\section*{Anion size and contact ion pairing of a photoacid}

\subsection*{Statement}

A photoacid has transferred its proton to the solvent. The protonated solvent molecule, of charge $+e$, and the acid anion, of charge $-e$, can then form a contact pair. Let $c_+$, $c_-$ and $c_{\mathrm p}$ be the amount concentrations of free cations, free anions and pairs. The association constant and its value in the contact-pair model are
\begin{equation}
K_{\mathrm A}=\frac{c_{\mathrm p}}{c_+c_-}
=\frac{4\pi N_{\mathrm A}a^3}{3}\,\exp\!\left(\frac{l_{\mathrm B}}{a}\right),
\qquad
l_{\mathrm B}=\frac{e^2}{4\pi\varepsilon_0\varepsilon k_{\mathrm B}T}.
\label{eq:K}
\end{equation}
Here $a$ is the distance between the two charges at contact, $\varepsilon$ is the relative static permittivity of the solvent, and $l_{\mathrm B}$ is the Bjerrum length. In SI units $K_{\mathrm A}$ is in m$^3$/mol.

With the cation kept, a larger anion means a larger $a$. A small enlargement weakens pairing if $a<l_{\mathrm B}/3$ and strengthens it if $a>l_{\mathrm B}/3$. For a finite step from $a_1$ to $a_2$ at fixed $l_{\mathrm B}$,
\begin{equation}
\ln\frac{K_{\mathrm A}(a_2)}{K_{\mathrm A}(a_1)}
=3\ln\frac{a_2}{a_1}-l_{\mathrm B}\left(\frac{1}{a_1}-\frac{1}{a_2}\right).
\label{eq:step}
\end{equation}

\subsection*{Premises and proof}

The ions are spheres with central charges in a dielectric continuum. Free ions and pairs are dilute, ideal classical species. The pair state is assigned a configuration volume $4\pi a^3/3$ for the relative position of its ions, and throughout this volume the free energy has its contact value. Relative to infinite separation, that value is
\begin{equation}
w=-\frac{e^2}{4\pi\varepsilon_0\varepsilon a}=-k_{\mathrm B}T\,\frac{l_{\mathrm B}}{a}.
\end{equation}

The momentum and internal factors of the two ions are taken to be the same in the pair as in the free state, so they cancel in the equilibrium ratio. What remains, for number densities $n_i=N_{\mathrm A}c_i$, is the configuration integral of the relative position:
\begin{equation}
\frac{n_{\mathrm p}}{n_+n_-}
=\int_0^a 4\pi r^2\,e^{-w/k_{\mathrm B}T}\,dr
=\frac{4\pi a^3}{3}\,e^{l_{\mathrm B}/a}.
\end{equation}
Since $n_{\mathrm p}/(n_+n_-)=K_{\mathrm A}/N_{\mathrm A}$, this gives equation (\ref{eq:K}). Its logarithmic derivative at fixed $l_{\mathrm B}$ is
\begin{equation}
\frac{\partial\ln K_{\mathrm A}}{\partial a}=\frac{3a-l_{\mathrm B}}{a^2}.
\label{eq:slope}
\end{equation}
The derivative is negative below $a=l_{\mathrm B}/3$ and positive above it, so $K_{\mathrm A}$ has its minimum there. Integration from $a_1$ to $a_2$ gives equation (\ref{eq:step}).

\subsection*{Question}

A model of protonated solvent and toluenesulfonate in propylene carbonate has $T=$ 298 K, an assumed permittivity $\varepsilon=$ 65 and an assumed contact distance $a=$ 0.55 nm. How does $K_{\mathrm A}$ respond to each of these changes?

\begin{enumerate}
\item A larger anion raises the contact distance to an assumed 0.70 nm.
\item A smaller anion lowers it to an assumed 0.40 nm.
\item The solution is heated to 348 K, with $\varepsilon$ and $a$ held fixed.
\item The solvent is replaced by a model medium of assumed permittivity 20, with $T$ and $a$ held fixed.
\item The larger anion of change 1 replaces the original one in the medium of change 4.
\end{enumerate}

Changes 1 to 4 are compared with the original solution. Change 5 is compared with the solution reached by change 4.

\subsection*{Answer by reasoning}

The original Bjerrum length is 0.863 nm, so the turning point $l_{\mathrm B}/3$ lies at 0.288 nm. All three contact distances exceed it. In the original solvent the larger anion therefore strengthens pairing and the smaller one weakens it: the change in pair volume outweighs the change in attraction.

Heating at fixed $\varepsilon$ shortens $l_{\mathrm B}$ and weakens pairing. Lowering $\varepsilon$ lengthens $l_{\mathrm B}$ and strengthens pairing. In the medium of lower permittivity the turning point moves to 0.935 nm, beyond both contact distances of change 5. There the larger anion weakens pairing.

The slopes on logarithmic scales also bound the size of each effect:
\begin{equation}
\frac{\partial\ln K_{\mathrm A}}{\partial\ln a}=3-\frac{l_{\mathrm B}}{a},
\qquad
\frac{\partial\ln K_{\mathrm A}}{\partial\ln T}
=\frac{\partial\ln K_{\mathrm A}}{\partial\ln\varepsilon}
=-\frac{l_{\mathrm B}}{a}.
\label{eq:log}
\end{equation}
Each derivative holds the other two of $a$, $T$ and $\varepsilon$ fixed. Differentiating once more with respect to the same logarithm gives $l_{\mathrm B}/a>0$ in all three cases. Thus $\ln K_{\mathrm A}$ is convex in each logarithm and lies above its tangent. If $x$ is the changed quantity and $s$ its initial slope from equation (\ref{eq:log}), then
\begin{equation}
\frac{K_{\mathrm A}(x_2)}{K_{\mathrm A}(x_1)}>
\left(\frac{x_2}{x_1}\right)^s,
\qquad x_2\neq x_1.
\label{eq:bound}
\end{equation}
If the bound exceeds 1, it gives a least increase in $K_{\mathrm A}$. For a decrease it limits the fall, and the ratio lies between the bound and 1.

\subsection*{Answer by calculation}

Equation (\ref{eq:K}) gives $K_{\mathrm A}=$ 2010 cm$^3$/mol for the original solution. Equation (\ref{eq:step}) gives the ratios for changes of anion. For changes 3 and 4, $a$ is fixed and equation (\ref{eq:K}) gives
\begin{equation}
\frac{K_{\mathrm A}'}{K_{\mathrm A}}
=\exp\!\left(\frac{l_{\mathrm B}'-l_{\mathrm B}}{a}\right),
\end{equation}
where the prime marks the changed solution. The results are as follows.

\begin{center}
\begin{tabular}{llccc}
\hline
Change & Pairing & Initial slope $s$ & Lower bound & Calculated ratio\\
\hline
1. Larger anion & stronger & 1.43 & 1.41 & 1.47\\
2. Smaller anion & weaker & 1.43 & 0.634 & 0.693\\
3. Heating & weaker & −1.57 & 0.784 & 0.798\\
4. Lower permittivity & stronger & −1.57 & 6.35 & 34.1\\
5. Larger anion after change 4 & weaker & −2.10 & 0.603 & 0.692\\
\hline
\end{tabular}
\end{center}

Changes 1 and 5 make the same substitution with opposite results. In both, the pair volume grows by the factor 2.06. The Boltzmann factor is multiplied by 0.715 in the original solvent and by 0.335 in the medium of lower permittivity. The first product exceeds 1 and the second is below 1.

The permittivity at which this substitution leaves $K_{\mathrm A}$ unchanged follows by setting equation (\ref{eq:step}) to zero:
\begin{equation}
\varepsilon^*=
\frac{e^2}{4\pi\varepsilon_0k_{\mathrm B}T}\,
\frac{1/a_1-1/a_2}{3\ln(a_2/a_1)}.
\end{equation}
For $a_1=$ 0.55 nm and $a_2=$ 0.70 nm at 298 K, $\varepsilon^*=$ 30.2. Above this permittivity the larger anion gives the larger association constant; below it, the smaller one. These values belong to the model with its assumed permittivities and contact distances.

The curve for the larger anion rises through 1 at $\varepsilon^*$, whereas the curve for the smaller anion falls through 1 at a higher permittivity. Each curve shows $K_{\mathrm A}$ after the change of anion, divided by its value for the original anion in the same solvent, as a function of $\varepsilon$. The temperature is fixed at 298 K, and the contact distance changes from 0.55 nm to 0.70 nm for the larger anion and to 0.40 nm for the smaller one.

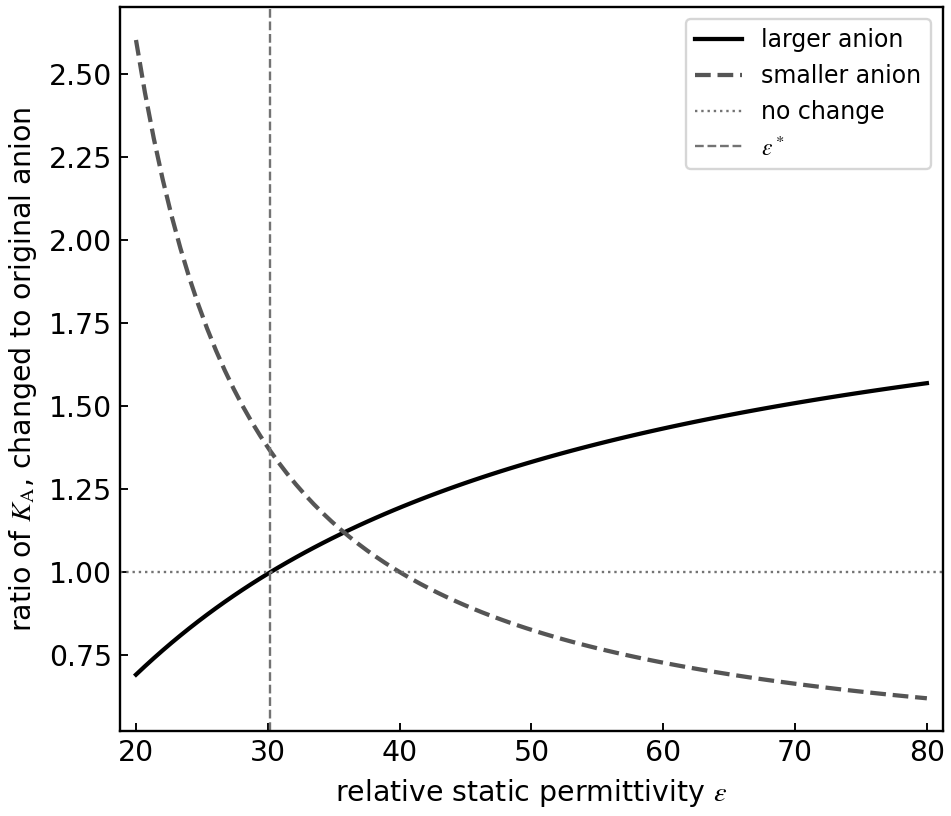

